\paragraph{A wrong answer ahead.}
The attempt in Eqs.~\eqref{w1}--\eqref{w3} is wrong: it arrives at four times the fidelity susceptibility of a polar rotor.

\paragraph{What the symbols mean.}
Let $H(x)=H_0+xV$ be Hermitian for real $x$, with bounded $V$, a discrete spectrum and a nondegenerate ground state. The normalized states $|m\rangle$ and energies $E_m$ belong to $H(x)$ at the working value of $x$. Write $V_{m0}=\langle m|V|0\rangle$ and $\Delta_m=E_m-E_0$, and let a prime denote $d/dx$. The fidelity $F$ is the modulus of the overlap, not its square, and it defines the susceptibility $\chi$:
\begin{equation}
F=|\langle 0(x)|0(x+\delta)\rangle|=1-\tfrac12\chi\,\delta^2+O(\delta^3).
\label{def}
\end{equation}
The quantum Fisher information of $\rho=|0\rangle\langle0|$ is defined through a Hermitian operator $L$:
\begin{equation}
I_Q=\mathrm{tr}(\rho L^2),\qquad \rho'=\tfrac12(L\rho+\rho L).
\label{qfi}
\end{equation}

\paragraph{The rotor.}
A rigid diatomic molecule with reduced mass $m_r$, bond length $r$ and dipole moment $\mu$ in a dc field $\mathcal E$ along $z$ has
\begin{equation}
H=B\,\mathbf J^2-\mu\mathcal E\cos\theta,\qquad B=\frac{\hbar^2}{2m_r r^2},
\label{rotor}
\end{equation}
with $\mathbf J$ in units of $\hbar$. Thus $x=\mathcal E$ and $V=-\mu\cos\theta$. The projection $M$ is conserved, so the ground state couples to states with $M=0$. Among the spherical harmonics $|J,0\rangle$ the nonzero elements of $\cos\theta$ are
\begin{equation}
\langle J+1,0|\cos\theta|J,0\rangle=\frac{J+1}{\sqrt{(2J+1)(2J+3)}}
\label{elements}
\end{equation}
and their transposes. At zero field $V$ therefore connects the ground state to the single state $|1,0\rangle$, with $|V_{10}|^2=\mu^2/3$ and $\Delta_1=2B$.

\paragraph{The attempt (wrong).}
Start from the quantum Fisher information of a ground state,
\begin{equation}
I_Q=4\sum_{m\ne0}\frac{|V_{m0}|^2}{\Delta_m^2}.
\tag{W1}\label{w1}
\end{equation}
Argue that $I_Q$ and $\chi$ both measure how fast the state changes with $x$, and set
\begin{equation}
\chi_{\rm wrong}=I_Q.
\tag{W2}\label{w2}
\end{equation}
For the rotor at zero field this gives, to order $\delta^2$,
\begin{equation}
\chi_{\rm wrong}=\frac{\mu^2}{3B^2},\qquad
(1-F^2)_{\rm wrong}=\frac{\mu^2\delta^2}{3B^2}.
\tag{W3}\label{w3}
\end{equation}

\paragraph{The symptom: the energy does not add up.}
Switch the field suddenly from zero to $\delta$. The wave function has no time to change, so $P=1-F^2$ is the probability of finding the rotor in an excited state of the new Hamiltonian. Its mean energy stays zero, because $\langle\cos\theta\rangle=0$ in the isotropic state. By second-order perturbation theory the new ground level lies at $-\mu^2\delta^2/(6B)$, so the energy available for excitation is $W=\mu^2\delta^2/(6B)$. To leading order each excitation costs at least $2B$, whence
\begin{equation}
P\le\frac{W}{2B}=\frac{\mu^2\delta^2}{12B^2}.
\label{budget}
\end{equation}
Equation~\eqref{w3} exceeds this ceiling by a factor of four. It requires four times the excitation energy that the rotor has.

\paragraph{The faulty line is \eqref{w2}.}
For a pure state $\rho^2=\rho$, so $\rho'=\rho'\rho+\rho\rho'$, and $L=2\rho'$ solves Eq.~\eqref{qfi}. Normalization gives $\langle0'|0\rangle=-\langle0|0'\rangle$, so that $\rho'|0\rangle=Q|0'\rangle$ with $Q=1-|0\rangle\langle0|$. Hence
\begin{equation}
I_Q=\big\|L|0\rangle\big\|^2=4\,\langle0'|Q|0'\rangle.
\label{four}
\end{equation}
The factor 4 is the square of the 2 in $L$. The definition~\eqref{def} contains no $L$, and $\chi$ has to be found from the overlap itself.

\paragraph{Mended derivation: from the overlap to the sum.}
Differentiate $H|0\rangle=E_0|0\rangle$ and project on $\langle m|$ and on $\langle0|$:
\begin{equation}
\langle m|0'\rangle=-\frac{V_{m0}}{\Delta_m}\quad(m\ne0),\qquad E_0'=V_{00}.
\label{first}
\end{equation}
Completeness of the states at $x$ gives the squared overlap without a second derivative of the state and without a choice of phase:
\begin{equation}
F^2=1-\sum_{m\ne0}|\langle m(x)|0(x+\delta)\rangle|^2
=1-\delta^2\langle0'|Q|0'\rangle+O(\delta^3).
\end{equation}
Taking the square root and comparing with Eqs.~\eqref{def} and \eqref{four} yields
\begin{equation}
\chi=\langle0'|Q|0'\rangle=\sum_{m\ne0}\frac{|V_{m0}|^2}{\Delta_m^2}=\frac{I_Q}{4}.
\label{sum}
\end{equation}
This confirms Eq.~\eqref{w1} and replaces Eq.~\eqref{w2}. In terms of the Fisher information, $F=1-I_Q\delta^2/8+O(\delta^3)$.

\paragraph{From the sum to the correlation function.}
Let $\tau$ be imaginary time divided by $\hbar$, an inverse energy, and set $V(\tau)=e^{\tau H}Ve^{-\tau H}$. Inserting a complete set of states gives, for $\tau\ge0$, the connected ground-state correlation function
\begin{equation}
C(\tau)=\langle0|V(\tau)V(0)|0\rangle-V_{00}^2
=\sum_{m\ne0}|V_{m0}|^2e^{-\Delta_m\tau}.
\end{equation}
The subtraction removes the term $m=0$, which does not decay. The remaining terms are nonnegative and may be integrated one by one. Since $\int_0^\infty\tau e^{-\Delta_m\tau}d\tau=1/\Delta_m^2$,
\begin{equation}
\chi=\int_0^\infty\tau\,C(\tau)\,d\tau.
\label{corr}
\end{equation}
The weight $\tau$ supplies the second power of the energy denominator.

\paragraph{Where the bound comes from.}
Differentiating $E_0'=V_{00}$ and using Eq.~\eqref{first} gives the same integral without the weight:
\begin{equation}
E_0''=-2\sum_{m\ne0}\frac{|V_{m0}|^2}{\Delta_m}=-2\int_0^\infty C(\tau)\,d\tau.
\label{curv}
\end{equation}
Let the gap $\Delta$ be the smallest $\Delta_m$ among excited states with $V_{m0}\ne0$. Then $1/\Delta_m^2\le1/(\Delta\,\Delta_m)$ in each contributing term of Eq.~\eqref{sum}, and
\begin{equation}
\chi\le\frac{|E_0''|}{2\Delta},
\label{bound}
\end{equation}
with equality when all coupled states have the same excitation energy. To order $\delta^2$, a sudden step has $P=\chi\delta^2$ and $W=E_0+E_0'\delta-E_0(x+\delta)=|E_0''|\delta^2/2$. The bound is therefore the energy balance $P\Delta\le W$ that exposed the attempt.

\paragraph{The rotor, mended.}
At zero field $C(\tau)=(\mu^2/3)e^{-2B\tau}$, so
\begin{equation}
\chi=\frac{\mu^2}{12B^2},\qquad |E_0''|=\frac{\mu^2}{3B},\qquad \Delta=2B.
\label{mended}
\end{equation}
Equations~\eqref{budget} and \eqref{bound} now hold as equalities, as they must with a single coupled state.

\paragraph{What the wrong number measures.}
By Eq.~\eqref{first} the ground state in a weak field is $[1+\mu\mathcal E\cos\theta/(2B)]/\sqrt{4\pi}$ to first order. The probability density of $u=\cos\theta$ is then $p=\tfrac12(1+\mu\mathcal Eu/B)$, and a measurement of the orientation has the classical Fisher information
\begin{equation}
\int_{-1}^{1}\frac{(p')^2}{p}\,du\,\bigg|_{\mathcal E=0}=\frac{\mu^2}{3B^2}.
\end{equation}
This is the value in Eq.~\eqref{w3}. The relative change of a probability is twice that of its real amplitude, and squaring turns the 2 into 4.

\paragraph{The size of the error.}
Take a model rotor for LiH with masses of 7 and 1 amu, an assumed bond length of 1.6~\AA{} and an assumed dipole moment of 6 debye. The numbers that follow are the model's. Its rotational constant is $B=$ 0.933 meV, and its field scale is $B/\mu=$ 74.7 kV/cm.

For a sudden step from zero to 10 kV/cm, the attempt predicts an excitation probability of 0.597\,\%, while Eq.~\eqref{mended} gives 0.149\,\%. Diagonalizing Eq.~\eqref{rotor} with the elements~\eqref{elements} for $J\le7$ and forming the overlap directly gives 0.149\,\%.

The table uses the same basis for the working field of 100 kV/cm. In both columns the row labelled overlap compares two ground states placed symmetrically about the working field and separated by $\delta=$ 1 kV/cm. All entries are in $(\mathrm{cm/MV})^2$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & zero field & 100 kV/cm\\
\hline
Attempt, $I_Q$ (wrong) & 59.7 & 29.2\\
Ceiling, $|E_0''|/(2\Delta)$ & 14.9 & 7.33\\
Mended, $\chi$ from Eq.~\eqref{sum} & 14.9 & 7.29\\
Overlap, $2(1-F)/\delta^2$ & 14.9 & 7.29\\
\hline
\end{tabular}
\end{center}

In the nonzero field several excited states contribute, and $\chi$ lies below its ceiling, while the attempt still exceeds it. By Eq.~\eqref{sum} the attempt is too large by a factor of four at every field. It therefore predicts half the true value of the field step $\delta=\sqrt{P/\chi}$ that produces a prescribed small excitation probability $P$.

The plot below shows the attempt, the ceiling and the mended $\chi$ against the working field for the model rotor, with $B=$ 0.933 meV, $\mu=$ 6 debye and the basis $J\le7$. All three fall as the field grows, and $\chi$ stays so close to its ceiling that the two curves almost coincide. On the logarithmic axis the factor of four is a constant offset, which keeps the attempt above the ceiling at every field shown.

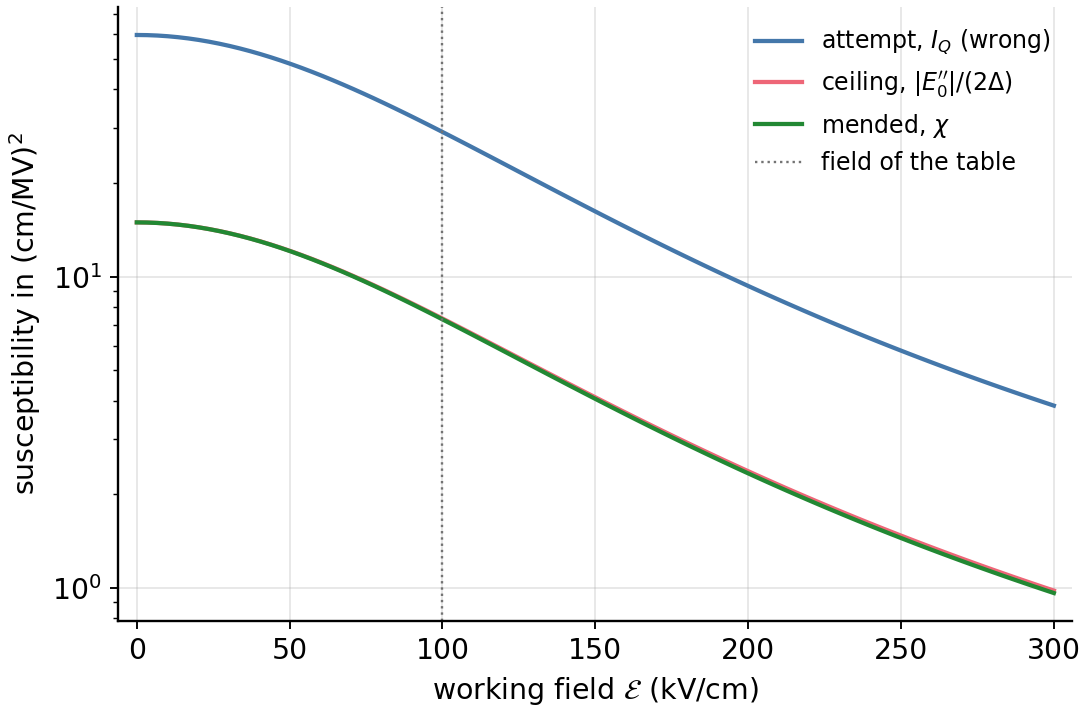

